\section*{Coarse-grain and fine-grain limits of the Mayadas--Shatzkes law}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The electrons fill a Fermi sphere of radius $k_F$, with $\varepsilon=\hbar^2k^2/2m$ and $v_F=\hbar k_F/m$. They are degenerate, so $-\partial f_0/\partial\varepsilon$ is replaced by $\delta(\varepsilon-\varepsilon_F)$.
\item The field $E$ and the current point along $x$. The electron charge is $-e$ with $e>0$.
\item Scattering inside the grains has one relaxation time $\tau$. The intragrain mean free path is $\lambda=v_F\tau$, and $\rho_0$ is the resistivity without grain boundaries.
\item Grain boundaries are planes normal to $x$ with potential $S\sum_n\delta(x-x_n)$. Their positions are independent and uniformly distributed. There are $N$ planes in a length $L$, and $D=L/N$ is the grain size.
\item Boundary scattering is treated to second order in $S$ (golden rule) for all directions of $\mathbf k$, and its rate adds to the intragrain rate.
\item Film surfaces are parallel to the current and reflect specularly. They conserve $k_x$.
\item When $D$ is varied, $\rho_0$, $\lambda$ and $S$ stay fixed.
\end{itemize}

Write $\mu=|k_x|/k_F$ for a state on the Fermi sphere, so $0\le\mu\le1$.

\subsection*{2. Scattering rate of the boundaries}

The potential depends on $x$ alone, so the transverse wave vector is conserved. Energy conservation then leaves $k_x'=k_x$, which changes nothing, and $k_x'=-k_x$. For plane waves normalised in the length $L$ with periodic boundary conditions,
\begin{equation}
|\langle k_x'|V|k_x\rangle|^2=\frac{S^2}{L^2}\Big|\sum_n e^{i(k_x-k_x')x_n}\Big|^2 .
\end{equation}
Averaging over positions removes the cross terms, because $k_x-k_x'$ is a nonzero multiple of $2\pi/L$. The $N$ diagonal terms remain, and the average is $NS^2/L^2$.

The density of final states near $-k_x$ is $L/(2\pi\hbar|v_x|)$. The golden rule gives the reversal rate
\begin{equation}
W=\frac{2\pi}{\hbar}\,\frac{NS^2}{L^2}\,\frac{L}{2\pi\hbar|v_x|}
=\frac{S^2}{\hbar^2|v_x|D},\qquad |v_x|=v_F\mu .
\label{eq:W}
\end{equation}

\subsection*{3. Relaxation time for each direction}

Write $f=f_0+g$, and let $\bar{\mathbf k}$ be $\mathbf k$ with $k_x$ reversed. In elastic scattering the Pauli factors cancel in the difference of out- and in-scattering:
\begin{equation}
Wf(\mathbf k)[1-f(\bar{\mathbf k})]-Wf(\bar{\mathbf k})[1-f(\mathbf k)]
=W[f(\mathbf k)-f(\bar{\mathbf k})].
\end{equation}
Since $f_0$ is equal at $\mathbf k$ and $\bar{\mathbf k}$, the steady, linearised Boltzmann equation is
\begin{equation}
-eEv_x\frac{\partial f_0}{\partial\varepsilon}
=-\frac{g(\mathbf k)}{\tau}-W\,[g(\mathbf k)-g(\bar{\mathbf k})].
\end{equation}
The left side is odd in $k_x$, and so is the solution. With $g(\bar{\mathbf k})=-g(\mathbf k)$,
\begin{equation}
g=eEv_x\tau^*\frac{\partial f_0}{\partial\varepsilon},\qquad
\frac1{\tau^*}=\frac1\tau+2W .
\end{equation}
The factor 2 arises because a reversal removes an electron from one side of the shifted distribution and adds it to the other. Specular surfaces leave this solution unchanged, since $g$ depends on $k_x$ and $\varepsilon$ alone.

Insert \eqref{eq:W}:
\begin{equation}
\frac1{\tau^*}=\frac1\tau\Big(1+\frac{\alpha}{\mu}\Big),\qquad
\alpha=\frac{2S^2\tau}{\hbar^2v_FD}
=\frac{\lambda}{D}\,2\Big(\frac{S}{\hbar v_F}\Big)^2 .
\label{eq:tau}
\end{equation}
The reflection parameter $R$ of the law is defined here by
\begin{equation}
\frac{R}{1-R}=2\Big(\frac{S}{\hbar v_F}\Big)^2,\qquad
\alpha=\frac{\lambda}{D}\,\frac{R}{1-R}.
\label{eq:alpha}
\end{equation}

\textbf{Meaning of $R$.} Let one isolated plane be hit at normal incidence, with reflected amplitude $r_1$ and transmitted amplitude $t_1$. Continuity of the wave function and the jump of its slope give
\begin{equation}
1+r_1=t_1,\qquad t_1-1+r_1=-2i\beta t_1,\qquad \beta=\frac{S}{\hbar v_F}.
\end{equation}
Hence $t_1=1/(1+i\beta)$ and $r_1=-i\beta/(1+i\beta)$. The reflection probability $R_1=|r_1|^2$ obeys $R_1/(1-R_1)=\beta^2$. Therefore $R/(1-R)=2R_1/(1-R_1)$: with this convention $R$ measures the boundary strength and differs from $R_1$. The limits below depend on $\alpha$ alone.

\subsection*{4. The Mayadas--Shatzkes function}

The current density is
\begin{equation}
j=-2e\int\frac{d^3k}{(2\pi)^3}\,v_xg
=2e^2E\int\frac{d^3k}{(2\pi)^3}\,v_x^2\,\tau^*\,\delta(\varepsilon-\varepsilon_F).
\end{equation}
Let $\mathcal N$ be the density of states at $\varepsilon_F$ per volume, both spins included. The angular average over the sphere reduces to an integral over $\mu$, since the integrand is even in $k_x$:
\begin{equation}
\sigma=e^2\mathcal N v_F^2\int_0^1\mu^2\tau^*(\mu)\,d\mu .
\end{equation}
For $\alpha=0$ this is $\sigma_0=e^2\mathcal Nv_F^2\tau/3$. Divide, and define the normalised average $\langle h\rangle=3\int_0^1\mu^2h(\mu)\,d\mu$:
\begin{equation}
F(\alpha)\equiv\frac{\sigma}{\sigma_0}=\frac{\rho_0}{\rho}
=\Big\langle\frac{\mu}{\mu+\alpha}\Big\rangle
=3\int_0^1\frac{\mu^3}{\mu+\alpha}\,d\mu .
\label{eq:Fint}
\end{equation}
Polynomial division gives
\begin{equation}
\frac{\mu^3}{\mu+\alpha}=\mu^2-\alpha\mu+\alpha^2-\frac{\alpha^3}{\mu+\alpha},
\end{equation}
and term-by-term integration yields
\begin{equation}
F(\alpha)=1-\frac{3\alpha}{2}+3\alpha^2-3\alpha^3\ln\Big(1+\frac1\alpha\Big).
\label{eq:F}
\end{equation}
Below, $p(\alpha)=\rho/\rho_0=1/F(\alpha)$.

\subsection*{5. Coarse grains: $\alpha\to0$}

Put $F=1-s$ with
\begin{equation}
s=\frac{3\alpha}{2}-3\alpha^2+3\alpha^3\ln\frac1\alpha+O(\alpha^4),
\end{equation}
where $\ln(1+1/\alpha)=\ln(1/\alpha)+\ln(1+\alpha)$ was used. The powers needed are
\begin{equation}
s^2=\frac{9\alpha^2}{4}-9\alpha^3+O\Big(\alpha^4\ln\frac1\alpha\Big),\qquad
s^3=\frac{27\alpha^3}{8}+O(\alpha^4).
\end{equation}
Sum $1/(1-s)=1+s+s^2+s^3+O(s^4)$. The coefficient of $\alpha^2$ is $-3+9/4=-3/4$. The coefficient of $\alpha^3$ without the logarithm is $-9+27/8=-45/8$. Thus
\begin{equation}
\boxed{\;\frac{\rho}{\rho_0}=1+\frac{3\alpha}{2}-\frac{3\alpha^2}{4}
+3\alpha^3\ln\frac1\alpha-\frac{45}{8}\alpha^3
+O\Big(\alpha^4\ln\frac1\alpha\Big)\;}
\label{eq:coarse}
\end{equation}

The logarithm has a direct origin. Expanding the integrand of \eqref{eq:Fint} in $\alpha$ produces the averages $\langle1/\mu\rangle=3/2$ and $\langle1/\mu^2\rangle=3$, which are finite, and then $\langle1/\mu^3\rangle=3\int_0^1d\mu/\mu$, which diverges. Electrons moving nearly parallel to the boundaries cause this divergence, and the power series stops after $\alpha^2$.

\subsection*{6. Fine grains: $\alpha\to\infty$}

For $\alpha>1$ the geometric series of $1/(\mu+\alpha)$ in $\mu/\alpha$ converges uniformly on $0\le\mu\le1$. Integration term by term gives
\begin{equation}
F=3\sum_{n=0}^{\infty}\frac{(-1)^n}{(n+4)\,\alpha^{n+1}}
=\frac{3}{4\alpha}\Big[1-\frac{4}{5\alpha}+\frac{2}{3\alpha^2}+O(\alpha^{-3})\Big].
\end{equation}
The reciprocal of the bracket is
\begin{equation}
1+\frac{4}{5\alpha}+\Big(\frac{16}{25}-\frac23\Big)\frac1{\alpha^2}+O(\alpha^{-3})
=1+\frac{4}{5\alpha}-\frac{2}{75\alpha^2}+O(\alpha^{-3}).
\end{equation}
Multiply by $4\alpha/3$:
\begin{equation}
\boxed{\;\frac{\rho}{\rho_0}=\frac{4\alpha}{3}+\frac{16}{15}-\frac{8}{225\,\alpha}+O(\alpha^{-2})\;}
\label{eq:fine}
\end{equation}

The two leading coefficients are different averages of the same quantity. For coarse grains the added scattering rate is averaged, which gives $\langle1/\mu\rangle=3/2$. For fine grains boundary scattering controls $\tau^*$, so relaxation times proportional to $\mu$ are averaged, which gives $1/\langle\mu\rangle=4/3$.

\subsection*{7. The slope between the limits}

Differentiate \eqref{eq:Fint} under the integral:
\begin{equation}
F'=-\Big\langle\frac{\mu}{(\mu+\alpha)^2}\Big\rangle,\qquad
F''=2\Big\langle\frac{\mu}{(\mu+\alpha)^3}\Big\rangle .
\end{equation}
From $p=1/F$,
\begin{equation}
p'=-\frac{F'}{F^2},\qquad p''=\frac{2F'^2-FF''}{F^3}.
\end{equation}

\textbf{End values.} As $\alpha\to0$, $F\to1$ and $F'\to-\langle1/\mu\rangle=-3/2$, hence $p'\to3/2$. As $\alpha\to\infty$, $\alpha F\to\langle\mu\rangle=3/4$ and $\alpha^2F'\to-\langle\mu\rangle$, hence $p'\to1/\langle\mu\rangle=4/3$.

\textbf{Monotonic decrease.} The Cauchy--Schwarz inequality, applied to the square roots of $\mu/(\mu+\alpha)$ and $\mu/(\mu+\alpha)^3$, reads
\begin{equation}
\Big\langle\frac{\mu}{(\mu+\alpha)^2}\Big\rangle^2
<\Big\langle\frac{\mu}{\mu+\alpha}\Big\rangle
\Big\langle\frac{\mu}{(\mu+\alpha)^3}\Big\rangle .
\end{equation}
It is strict because the ratio of the two functions, $(\mu+\alpha)^2$, is not constant. Therefore $2F'^2<FF''$ and $p''<0$. The slope $p'$ falls steadily from $3/2$ to $4/3$.

\textbf{In terms of grain size.} By \eqref{eq:alpha}, $\alpha$ is proportional to $1/D$. The local coefficient of $1/D$ in the resistivity is
\begin{equation}
\kappa\equiv\frac{d\rho}{d(1/D)}=\rho_0\lambda\,\frac{R}{1-R}\;p'(\alpha).
\label{eq:kappa}
\end{equation}
The numbers $3/2$ and $4/3$ are thus the limits of $\kappa$ in units of $\rho_0\lambda R/(1-R)$. The fine-grain coefficient is $8/9$ of the coarse-grain one.

$\alpha$ is varied on a logarithmic axis in the figure, which shows the slope $p'$ of the full function; no other parameter enters. The slope leaves the coarse-grain limit $3/2$ and falls steadily towards the fine-grain limit $4/3$. At $\alpha=1$ it has already dropped to 1.347, close to the fine-grain value.

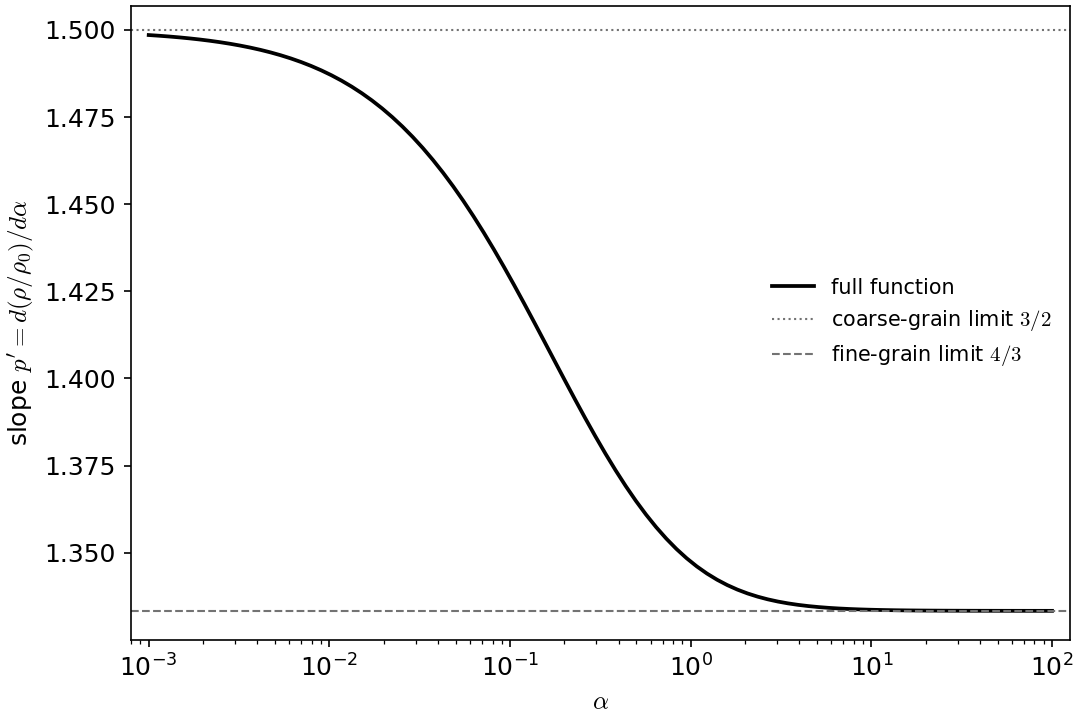

\subsection*{8. Two straight lines as bounds}

Three inequalities follow for $\alpha>0$.
\begin{itemize}
\item Since $p(0)=1$ and $p'<3/2$, we have $p<1+3\alpha/2$.
\item Since $p(0)=1$ and $p'>4/3$, we have $p>1+4\alpha/3$.
\item The difference $p-4\alpha/3$ increases and tends to $16/15$ by \eqref{eq:fine}, so $p<4\alpha/3+16/15$.
\end{itemize}
The two upper lines cross where $\alpha/6=1/15$, that is at $\alpha=2/5$. The corresponding grain size is
\begin{equation}
D_\times=\frac52\,\lambda\,\frac{R}{1-R}.
\label{eq:Dx}
\end{equation}
For $D>D_\times$ the coarse-grain line is the lower of the two, and for $D<D_\times$ the fine-grain line is. The lower line exceeds $p$ by less than $1/15$ in both ranges. Below the crossing the gap is less than $(3/2-4/3)\alpha=\alpha/6\le1/15$. Above it the gap is less than $16/15-1=1/15$.

\textbf{Consequence for a linear fit.} In the fine-grain limit, $\rho$ against $1/D$ approaches a line with intercept $16\rho_0/15$ and slope $(4/3)\rho_0\lambda R/(1-R)$. Slope divided by intercept is
\begin{equation}
\frac{4/3}{16/15}\,\lambda\frac{R}{1-R}=\frac54\,\lambda\frac{R}{1-R},
\end{equation}
whereas the tangent at $1/D=0$ has the ratio $(3/2)\lambda R/(1-R)$. Reading a fine-grain line with the coarse-grain formula therefore returns $5/6$ of the true $\lambda R/(1-R)$.

\subsection*{9. Numerical illustration: metal film with 8 nm grains}

Take a model metal film with grain size $D=$ 8 nm. Its assumed parameters are $\lambda=$ 12 nm, $R=$ 0.5 and $\rho_0=$ 60 $\Omega\,$nm. The results belong to this model.

\textbf{Regime.} Equation \eqref{eq:alpha} gives $\alpha=$ 1.50, and \eqref{eq:Dx} gives $D_\times=$ 30 nm. The grain size is below $D_\times$, so the fine-grain line is the closer bound.

\textbf{Resistivity.} The full function \eqref{eq:F} and the two lines give:

\begin{center}
\begin{tabular}{lcc}
\hline
Expression & $\rho/\rho_0$ & $\rho$ ($\Omega\,$nm)\\
\hline
$1/F(\alpha)$ & 3.050 & 183.0\\
$4\alpha/3+16/15$ & 3.067 & 184.0\\
$1+3\alpha/2$ & 3.250 & 195.0\\
\hline
\end{tabular}
\end{center}

The fine-grain line lies 0.55\,\% above the full function, and the coarse-grain line lies 6.6\,\% above it.

\textbf{Coefficient of $1/D$.} Differentiating \eqref{eq:F} gives
\begin{equation}
F'=-\frac32+6\alpha-9\alpha^2\ln\Big(1+\frac1\alpha\Big)+\frac{3\alpha^2}{1+\alpha}.
\end{equation}
At the stated $\alpha$ the slope is $p'=$ 1.341, between $4/3$ and $3/2$. Equation \eqref{eq:kappa} then gives $\kappa=$ 966 $\Omega\,$nm$^2$ for the model film.